# Why does an electron need 3/2 of the band gap to create a further pair?

## Question

I am modelling charge generation in a silicon photodiode with two parabolic bands, equal electron and hole masses, and a gap $E_g$ of 1.12 eV. A pair costs $E_g$, so I expected a conduction electron with kinetic energy $E_g$ to be able to create one. Yet the threshold I am told to use is $\tfrac32E_g$. Is there a model with a handful of states in which I can watch this factor appear? And what happens for unequal masses?

## Answer

The incoming electron has momentum, and the three carriers left afterwards must carry it on. They therefore cannot all be at rest, and their kinetic energy has to be paid in addition to the gap. Three orbitals on a ring suffice to show this.

### Premises

Take two isotropic parabolic bands with both extrema at $\mathbf k=0$, and measure energy from the conduction minimum:

$$E_c=\frac{\hbar^2k^2}{2m_e},\qquad E_v=-E_g-\frac{\hbar^2k^2}{2m_h}.$$

The valence band is initially full. One conduction electron of kinetic energy $E$ promotes a valence electron, leaving two conduction electrons and a hole. Emptying the valence state $\mathbf k_v$ creates a hole of momentum $-\hbar\mathbf k_v$ and kinetic energy $\hbar^2k_v^2/2m_h$.

No phonon or reciprocal lattice vector takes part, and the interaction does not shift the bands. The threshold is the lowest $E$ at which momentum and the sum of the band energies can both be conserved.

For the gap I use silicon's 1.12 eV at 300 K (compiled value, Wing 2021). The band shapes and the coincident extrema are assumptions, so the energies below belong to the model.

### Counting modes on a ring

Set $m_e=m_h=m$ and put the carriers on a ring of circumference $L$. The wave numbers are integer multiples of $q=2\pi/L$, and a carrier in mode $n$ has kinetic energy $n^2\varepsilon$, where $\varepsilon=\hbar^2q^2/2m$. Changing $L$ tunes $\varepsilon$.

Let the incoming electron occupy mode $n>0$, and let the final carriers occupy $n_1$, $n_2$ and $n_h$. Give the two electrons opposite spins, so that the Pauli principle lets them share a mode. The conservation laws read

$$n=n_1+n_2+n_h,\qquad n^2\varepsilon=E_g+S\varepsilon,$$

with $S=n_1^2+n_2^2+n_h^2$. Eliminating $\varepsilon$ from $E=n^2\varepsilon$ gives, for $S<n^2$,

$$E=E_g\,\frac{n^2}{n^2-S},\qquad L=2\pi\hbar\sqrt{\frac{n^2-S}{2mE_g}}.$$

The cheapest channel has the smallest $S$. If two of the three integers differ by 2 or more, moving one unit from the larger to the smaller lowers $S$. The best split is thus the most even one: $S=n^2/3$ when 3 divides $n$, and $S=(n^2+2)/3$ otherwise.

For $n=1$ this gives $S=n^2$, so no pair can be made. With an assumed mass $m$ of 0.3 free-electron masses, which affects $L$ but not $E$, the next modes give:

| $n$ | best split | $S$ | $E/E_g$ | $E$ (eV) | $L$ (nm) |
|---|---|---|---|---|---|
| 2 | 1, 1, 0 | 2 | 2 | 2.24 | 2.99 |
| 3 | 1, 1, 1 | 3 | 3/2 | 1.68 | 5.18 |
| 4 | 2, 1, 1 | 6 | 8/5 | 1.79 | 6.69 |
| 5 | 2, 2, 1 | 9 | 25/16 | 1.75 | 8.46 |
| 6 | 2, 2, 2 | 12 | 3/2 | 1.68 | 10.4 |

Multiples of 3 give $E=\tfrac32E_g$. Every other $n>1$ gives the larger value $\tfrac32E_g\,n^2/(n^2-1)$. The lowest mode that reaches the bound is therefore $n=3$, through the channel $3\to1+1+1$.

### The three-orbital model

Keep the orbitals of that channel: conduction orbital $a$ at $3q$, conduction orbital $b$ at $q$, and valence orbital $v$ at $-q$. The incoming electron has spin up, the promoted one has spin down, and all other valence electrons are frozen. In terms of fermion operators,

$$
\begin{aligned}
H={}&9\varepsilon\,a_\uparrow^\dagger a_\uparrow-(E_g+\varepsilon)\,v_\downarrow^\dagger v_\downarrow+\varepsilon\,(b_\uparrow^\dagger b_\uparrow+b_\downarrow^\dagger b_\downarrow)\\
&+\gamma\,(b_\uparrow^\dagger b_\downarrow^\dagger v_\downarrow a_\uparrow+\text{h.c.}).
\end{aligned}
$$

The coupling $\gamma>0$ is taken to be independent of $L$. It conserves momentum because $3q-q=q+q$.

Let $|0\rangle$ be the state with these four spin-orbitals empty. The states $|i\rangle=a_\uparrow^\dagger v_\downarrow^\dagger|0\rangle$ and $|f\rangle=b_\uparrow^\dagger b_\downarrow^\dagger|0\rangle$, before and after pair creation, span a subspace that $H$ maps into itself. In that basis

$$H=\begin{pmatrix}8\varepsilon-E_g&\gamma\\ \gamma&2\varepsilon\end{pmatrix}.$$

Since $E=9\varepsilon$, the diagonal elements differ by

$$\Delta=6\varepsilon-E_g=\tfrac23\left(E-\tfrac32E_g\right).$$

The eigenvalues are separated by $\sqrt{\Delta^2+4\gamma^2}$. Starting from $|i\rangle$, the probability of finding the extra pair at time $t$ is given by Rabi's two-level formula:

$$P(t)=\frac{4\gamma^2}{\Delta^2+4\gamma^2}\,\sin^2\!\left(\frac{\sqrt{\Delta^2+4\gamma^2}\;t}{2\hbar}\right).$$

Its maximum over time equals 1 at $\Delta=0$, while for any fixed $\Delta\ne0$ it tends to zero as $\gamma\to0$. Complete conversion thus singles out

$$E=\tfrac32E_g,$$

which is 1.68 eV. Of this, 1.12 eV pays for the gap, and each of the three carriers keeps $\varepsilon=E_g/6$, or 0.187 eV.

For an assumed coupling $\gamma$ of 5 meV, the conversion is first complete after $\pi\hbar/2\gamma$, which is 207 fs. The maximum probability falls to one half at $|\Delta|=2\gamma$, so the resonance has a full width in $E$ of $6\gamma$, or 30 meV. At your proposed energy $E=E_g$ the detuning is $-E_g/3$, and the probability does not exceed 7.17 × 10⁻⁴.

This model has a single final state and hence a single resonance. The mode counting shows that no channel on the ring is resonant at a lower energy.

### The general statement

Now allow any positive masses and continuous momenta in any dimension. Let $\mathbf p$ be the incoming momentum, so that $E=p^2/2m_e$, and let $M=2m_e+m_h$ be the total mass of the final carriers. Write their momenta as

$$\mathbf p_j=\frac{m_j}{M}\,\mathbf p+\boldsymbol\delta_j,\qquad j=1,2,h,$$

with $m_1=m_2=m_e$. Momentum conservation requires $\sum_j\boldsymbol\delta_j=0$, which removes the cross terms from the kinetic energy:

$$\sum_j\frac{p_j^2}{2m_j}=\frac{p^2}{2M}+K,\qquad K=\sum_j\frac{\delta_j^2}{2m_j}\ge0.$$

The centre-of-mass term equals $(m_e/M)E$. Energy conservation therefore becomes

$$E\,\frac{m_e+m_h}{M}=E_g+K.$$

The smallest $E$ belongs to $K=0$, where all three carriers move with the same velocity $\mathbf p/M$:

$$\boxed{E_{\rm th}=E_g\,\frac{2m_e+m_h}{m_e+m_h}}$$

Every higher energy is allowed too, because the choice $\boldsymbol\delta_1=-\boldsymbol\delta_2$, $\boldsymbol\delta_h=0$ supplies any $K>0$. So $E_{\rm th}$ is the lower edge of a continuum of open channels.

For equal masses the formula gives $\tfrac32E_g$, the resonance of the three-orbital model. The two agree because the split $1+1+1$ is the state of equal velocities, with $K=0$.

The agreement extends to $m_h=rm_e$ with a positive integer $r$. Define $\varepsilon$ with $m_e$ and choose the channel $(2+r)\to1+1+r$. The hole then has kinetic energy $r\varepsilon$, and resonance requires

$$(2+r)^2\varepsilon=E_g+(2+r)\varepsilon .$$

This gives $E=E_g(2+r)/(1+r)$, which is the boxed result. An assumed ratio $r$ of 2, for example, gives $\tfrac43E_g$, or 1.49 eV. For arbitrary masses, $E_{\rm th}/E_g=1+m_e/(m_e+m_h)$ lies between 1 (heavy-hole limit) and 2 (light-hole limit).

The mass ratio $r=m_h/m_e$ runs along the logarithmic axis of the plot, which shows the electron's threshold at a fixed gap of 1.12 eV, with the ring resonances for $r=1$ to 4 lying on the curve. The threshold falls from $2E_g$ for light holes, through 1.68 eV at equal masses, towards $E_g$. Your expected value is thus approached only when the hole is so heavy that it takes up the momentum at almost no cost in energy.

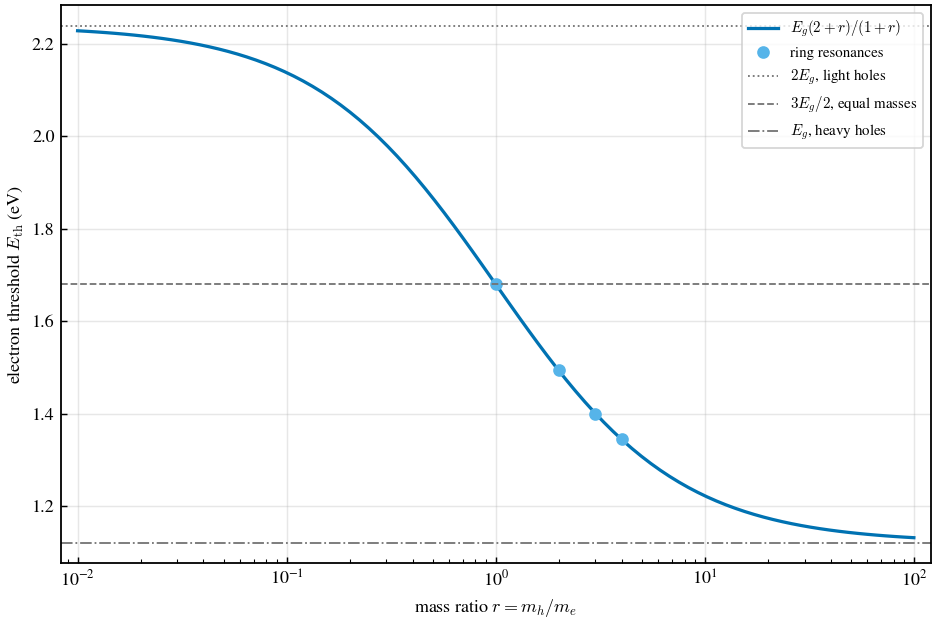

### What this means for your photodiode model

Suppose a photon of energy $h\nu$ is absorbed with its momentum set to zero, and the carriers neither lose energy nor gain any, from the junction field or otherwise, before they ionize. With equal masses, electron and hole each receive $(h\nu-E_g)/2$. The hole's threshold follows by exchanging $m_e$ and $m_h$, so it is also $\tfrac32E_g$. Either carrier can then create a further pair when

$$h\nu\ge E_g+2\cdot\tfrac32E_g=4E_g .$$

Under these premises, a second pair per photon thus requires a photon energy of at least 4.48 eV, corresponding to a vacuum wavelength of at most 277 nm.